# Effective barrier thickness with Gaussian roughness

**Result.** A tunnel barrier has local conductance per area proportional to $e^{-2qd}$. Its thickness $d$ is Gaussian over the area, with mean $d_0$ and standard deviation $s$. The junction then conducts like a uniform barrier of thickness

$$d_{\rm eff}=d_0-q s^2 .$$

## 1. Premises and conventions

1. The electrodes are equipotentials. A small voltage $V$ lies across every part of the barrier.
2. Current crosses the barrier at the local thickness $d(\mathbf r)$, without lateral spreading. Here $\mathbf r$ is the position in the junction plane.
3. The local conductance per area is
$$g(d)=g_0\,e^{-2qd},\qquad q>0,$$
with $g_0$ and $q$ the same at every $\mathbf r$ and independent of $d$.
4. The fraction of the area with thickness between $d$ and $d+\mathrm dd$ is $p(d)\,\mathrm dd$, with
$$p(d)=\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(d-d_0)^2}{2s^2}\right].$$

Angle brackets denote the average over the junction area. The Gaussian extends to negative $d$. Sections 2 to 5 use it on the whole line, and section 6 removes the negative part and bounds the change.

**The constant $q$.** $q$ is the decay constant of the wave *amplitude*; the conductance decays with $2q$. For a rectangular barrier whose top lies $U$ above the Fermi energy, with effective mass $m^*$ and no transverse momentum, the Schrödinger equation at the Fermi energy reads

$$-\frac{\hbar^2}{2m^*}\psi''+U\psi=0\quad\Rightarrow\quad \psi''=q^2\psi,\qquad q=\frac{\sqrt{2m^*U}}{\hbar}.$$

The decaying solution is $e^{-qx}$, and its squared modulus is $e^{-2qx}$. Premise 3 takes the conductance proportional to this factor at $x=d$.

**The width $s$.** $s$ is the standard deviation of the *thickness*. Let the lower interface have height $h_1(\mathbf r)$ and the upper one $h_2(\mathbf r)$, so that $d=h_2-h_1$. With standard deviations $\sigma_1,\sigma_2$ and correlation coefficient $c$ of the two heights at the same $\mathbf r$,

$$s^2=\langle(\delta h_2-\delta h_1)^2\rangle=\sigma_1^2+\sigma_2^2-2c\,\sigma_1\sigma_2 .$$

Two cases follow:

- Flat upper interface, $\sigma_2=0$: $s=\sigma_1$. The roughness of the lower electrode passes fully into the thickness.
- Conformal film, $\sigma_2=\sigma_1$ and $c=1$: $s=0$. The interfaces are rough, but the thickness is uniform.

If $h_1$ and $h_2$ are jointly Gaussian, their difference $d$ is Gaussian, as premise 4 requires.

## 2. From the area to an average over thickness

By premises 1 and 2 the area elements conduct in parallel, so their conductances add:

$$G=\int_A g\big(d(\mathbf r)\big)\,\mathrm d^2r .$$

Group the area elements by thickness. Those between $d$ and $d+\mathrm dd$ cover the area $A\,p(d)\,\mathrm dd$, hence

$$\frac{G}{A}=\langle g\rangle=g_0\int_{-\infty}^{\infty}p(d)\,e^{-2qd}\,\mathrm dd .$$

The lateral arrangement of thick and thin places has dropped out. The distribution $p(d)$ alone matters.

The effective thickness is defined as that of a uniform barrier with the same $g_0$, $q$ and $A$ and the same conductance:

$$g_0e^{-2qd_{\rm eff}}=\langle g\rangle\quad\Longleftrightarrow\quad d_{\rm eff}=-\frac{1}{2q}\ln\frac{\langle g\rangle}{g_0}.$$

## 3. The Gaussian integral

Write $y=d-d_0$. The exponent of the integrand is

$$-2qd_0-2qy-\frac{y^2}{2s^2}.$$

Complete the square in $y$:

$$\frac{y^2}{2s^2}+2qy=\frac{y^2+4qs^2y}{2s^2}=\frac{(y+2qs^2)^2-4q^2s^4}{2s^2}=\frac{(y+2qs^2)^2}{2s^2}-2q^2s^2 .$$

The integrand therefore becomes

$$p(d)\,e^{-2qd}=e^{-2qd_0+2q^2s^2}\;\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{\big(d-d_0+2qs^2\big)^2}{2s^2}\right].$$

The last factor is a normalised Gaussian, centred at $d_0-2qs^2$. Its integral over the whole line is 1, so

$$\boxed{\langle g\rangle=g_0\,e^{-2qd_0}\,e^{2q^2s^2}}$$

Compared with a uniform barrier of thickness $d_0$, roughness multiplies the conductance by $e^{2q^2s^2}>1$.

Insert this in the definition of $d_{\rm eff}$:

$$d_{\rm eff}=-\frac{1}{2q}\left(-2qd_0+2q^2s^2\right)=d_0-qs^2 .$$

This is the stated result. The shift is quadratic in $s$ and linear in $q$. It does not depend on $d_0$.

## 4. Where the current flows

The share of the current carried by places with thickness between $d$ and $d+\mathrm dd$ is

$$p_I(d)\,\mathrm dd=\frac{p(d)\,g(d)}{\langle g\rangle}\,\mathrm dd .$$

By section 3 this is the Gaussian with

$$\text{mean } d_0-2qs^2,\qquad \text{standard deviation } s .$$

Three thicknesses must be kept apart:

| Meaning | Thickness |
|---|---|
| Mean over the area | $d_0$ |
| Uniform barrier of equal conductance | $d_0-qs^2$ |
| Mean over the current | $d_0-2qs^2$ |

The effective thickness lies midway between the other two.

The share of the current through places thinner than $d_0$, which cover half the area, follows from $p_I$. Let $\Phi(z)=\tfrac12\left[1+\operatorname{erf}(z/\sqrt2)\right]$ be the cumulative distribution of the standard normal variable. Then

$$f_{<}=\int_{-\infty}^{d_0}p_I(d)\,\mathrm dd=\Phi\!\left(\frac{d_0-(d_0-2qs^2)}{s}\right)=\Phi(2qs).$$

The product $2qs$ thus measures how unevenly the current is shared. For $s\to0$ the share tends to one half.

## 5. Consequences for a thickness series

**Constant roughness.** Take junctions with different $d_0$ and the same $s$. Then

$$\ln\langle g\rangle=\left(\ln g_0+2q^2s^2\right)-2q\,d_0 .$$

The slope against $d_0$ is $-2q$, as for smooth barriers. Roughness enters the intercept alone. A fit that ignores it returns the right $q$ and an apparent prefactor $g_0e^{2q^2s^2}$.

**Roughness that grows with thickness.** Let $s^2=s_0^2+b\,d_0$, with a constant length $b$. Then

$$\ln\langle g\rangle=\ln g_0+2q^2s_0^2-2q(1-qb)\,d_0 .$$

The fit now returns the apparent decay constant $q(1-qb)$. For $b>0$ it is too small. Read through $q\propto\sqrt U$ at fixed $m^*$, with $0<qb<1$, it gives an apparent barrier height $U(1-qb)^2$, which is also too small.

**Resistance.** The resistance–area product of the junction is

$$RA=\frac{1}{\langle g\rangle}=\frac{1}{g_0}\,e^{2q(d_0-qs^2)} .$$

Averaging the local resistance–area product $1/g$ instead replaces $-2q$ by $+2q$ in the exponent of the integral:

$$\left\langle\frac1g\right\rangle=\frac{1}{g_0}\,e^{2qd_0+2q^2s^2}=\frac{1}{g_0}\,e^{2q(d_0+qs^2)} .$$

This average shifts the thickness the wrong way and exceeds the true $RA$ by the factor $e^{4q^2s^2}$. Parallel paths require the average of $g$.

## 6. Removing negative thicknesses

Keep the part $d>0$ of the Gaussian and normalise it again. Now $d_0$ and $s$ are the parameters of the parent Gaussian. The remaining area fraction in the parent is $\Phi(d_0/s)$, so the new density is $p(d)/\Phi(d_0/s)$ for $d>0$.

The square is completed as before. The shifted Gaussian, centred at $d_0-2qs^2$, is integrated from $0$ to $\infty$:

$$\langle g\rangle_{+}=g_0e^{-2qd_0+2q^2s^2}\,\frac{\Phi(a)}{\Phi(d_0/s)},\qquad a=\frac{d_0}{s}-2qs .$$

The effective thickness becomes

$$d_{\rm eff}^{+}=d_0-qs^2+\Delta,\qquad \Delta=\frac{1}{2q}\ln\frac{\Phi(d_0/s)}{\Phi(a)} .$$

**Sign.** $\Phi$ increases and $a<d_0/s$, so $\Delta>0$.

**Bound.** Let $a\ge0$ and $\varepsilon=1-\Phi(a)$, so that $\varepsilon\le\tfrac12$. Since $\Phi(d_0/s)<1$,

$$\Delta<-\frac{\ln(1-\varepsilon)}{2q}=\frac{1}{2q}\int_0^{\varepsilon}\frac{\mathrm dt}{1-t}\le\frac{1}{2q}\,\frac{\varepsilon}{1-\varepsilon}\le\frac{\varepsilon}{q}.$$

The correction is therefore small compared with $1/q$ if $a$ is several units, which means

$$d_0-2qs^2\gg s .$$

It suffices that the *current-weighted* Gaussian stays clear of zero thickness. The condition $s\ll d_0$ alone does not ensure this when $2qs^2$ is comparable to $d_0$.

## 7. Small roughness of any shape

Let $d=d_0+su$, where $u$ has a fixed bounded distribution with $\langle u\rangle=0$ and $\langle u^2\rangle=1$. At fixed $q$, expand for small $s$:

$$\left\langle e^{-2qsu}\right\rangle=1-2qs\langle u\rangle+2q^2s^2\langle u^2\rangle+O(s^3)=1+2q^2s^2+O(s^3).$$

Boundedness of $u$ makes the remainder uniform, so it may be averaged. Taking the logarithm and dividing by $-2q$ gives

$$d_{\rm eff}=d_0-qs^2+O(s^3).$$

The quadratic term needs the variance alone. The Gaussian shape is what removes the higher terms.

**Check with two thicknesses.** Let half the area have $d_0+s$ and half $d_0-s$. Then

$$\left\langle e^{-2qsu}\right\rangle=\cosh(2qs),\qquad d_0-d_{\rm eff}=\frac{\ln\cosh(2qs)}{2q}.$$

For small $s$, $\ln\cosh(2qs)=2q^2s^2+O(s^4)$, and the shift is again $qs^2$ to leading order.

For finite $s$ compare the series, with $x=2qs$:

$$\cosh x=\sum_{n\ge0}\frac{x^{2n}}{(2n)!}\le\sum_{n\ge0}\frac{x^{2n}}{2^n n!}=e^{x^2/2},$$

because $(2n)!\ge2^n n!$. The two-thickness shift is thus at most the Gaussian one at equal $s$. 

## 8. Scatter between small junctions

Replace the continuous area by $N$ patches of equal area. Each has a uniform thickness, drawn independently from $p(d)$. The conductance of one junction is

$$G=\frac AN\sum_{i=1}^{N}g(d_i).$$

Its expected value is $A\langle g\rangle$, so the result of section 3 holds for the mean over many such junctions. The scatter needs the second moment. Replacing $2q$ by $4q$ in the Gaussian integral gives

$$\langle g^2\rangle=g_0^2\,e^{-4qd_0+8q^2s^2},\qquad \frac{\langle g^2\rangle}{\langle g\rangle^2}=e^{4q^2s^2}.$$

The variances of independent patches add, and the relative standard deviation of $G$ is

$$\eta=\sqrt{\frac{e^{4q^2s^2}-1}{N}} .$$

Assign to each junction its own effective thickness $-\ln[G/(Ag_0)]/(2q)$. To first order in the relative deviation of $G$, its standard deviation is $\eta/(2q)$.

## 9. Numerical illustration: MgO on a rough Cu electrode

**Data.** The MgO layer has mean thickness $d_0=$ 1.5 nm. The model assumes:

- barrier height $U=$ 2 eV and effective mass $m^*=$ 0.4 $m_e$, with $m_e$ the free-electron mass;
- Gaussian height of the Cu surface with standard deviation 0.15 nm, and a flat upper interface, so that $s=$ 0.15 nm;
- a square junction of side 100 nm, made of independent square patches of side 5 nm.

The results below are those of this model barrier.

**Decay constant.**
$$q=\frac{\sqrt{2m^*U}}{\hbar}=4.58\ \mathrm{nm^{-1}},\qquad 2qs=1.37.$$

**Effective thickness.** The shift is $qs^2=$ 0.103 nm, hence

$$d_{\rm eff}=d_0-qs^2=1.397\ \mathrm{nm}.$$

**Conductance.** Roughness multiplies the conductance by $e^{2q^2s^2}=$ 2.57. The resistance–area product falls to 38.9 % of that of a uniform barrier of thickness $d_0$. Averaging local resistances would overestimate the true product by a factor of 6.62.

**Current distribution.** The current-weighted mean thickness is 1.294 nm. The thinner half of the area carries 91.5 % of the current.

Which thicknesses carry the current, compared with those that cover the area? The plot shows the densities $p(d)$ and $p_I(d)$ for $d_0=$ 1.5 nm, $s=$ 0.15 nm and $q=$ 4.58 nm$^{-1}$. The current distribution has the same width but is shifted to thinner places, and the two curves cross at $d_{\rm eff}$, midway between their peaks.

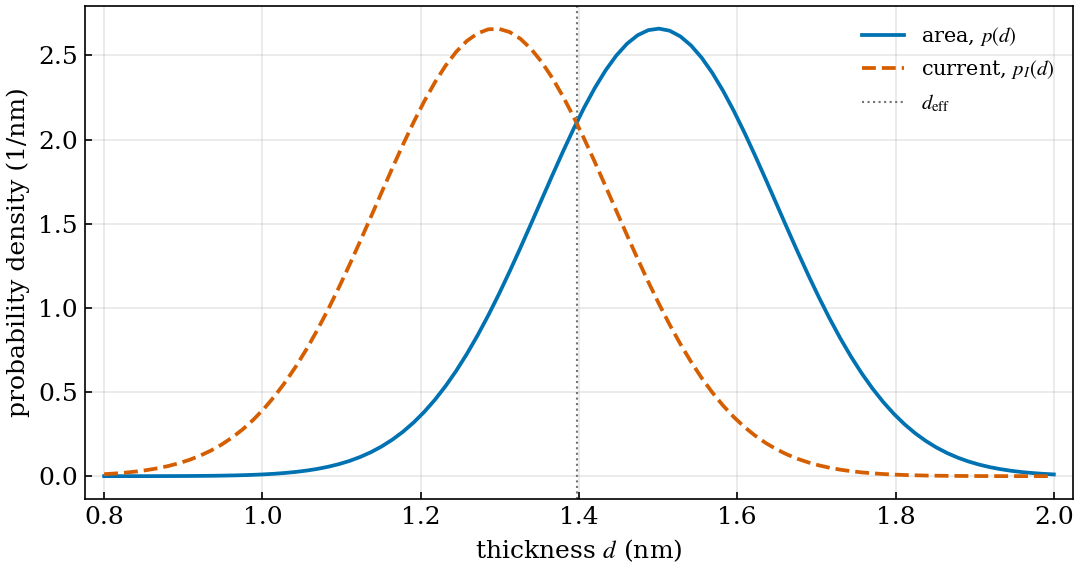

**Negative thicknesses.** Here $a=$ 8.63, which is positive, so the bound of section 6 applies. Removing the part $d<0$ raises $d_{\rm eff}$ by less than 7.0 × 10⁻¹⁹ nm.

**Shape.** Two equally frequent thicknesses $d_0\pm s$ would give a shift of 0.0811 nm instead of 0.103 nm.

**Scatter.** The junction has $N=$ 400 patches. The relative standard deviation of its conductance is 11.9 %, which corresponds to first order to 0.0129 nm in effective thickness.

The model junction with mean thickness 1.5 nm therefore has the expected conductance of a uniform barrier 1.397 nm thick.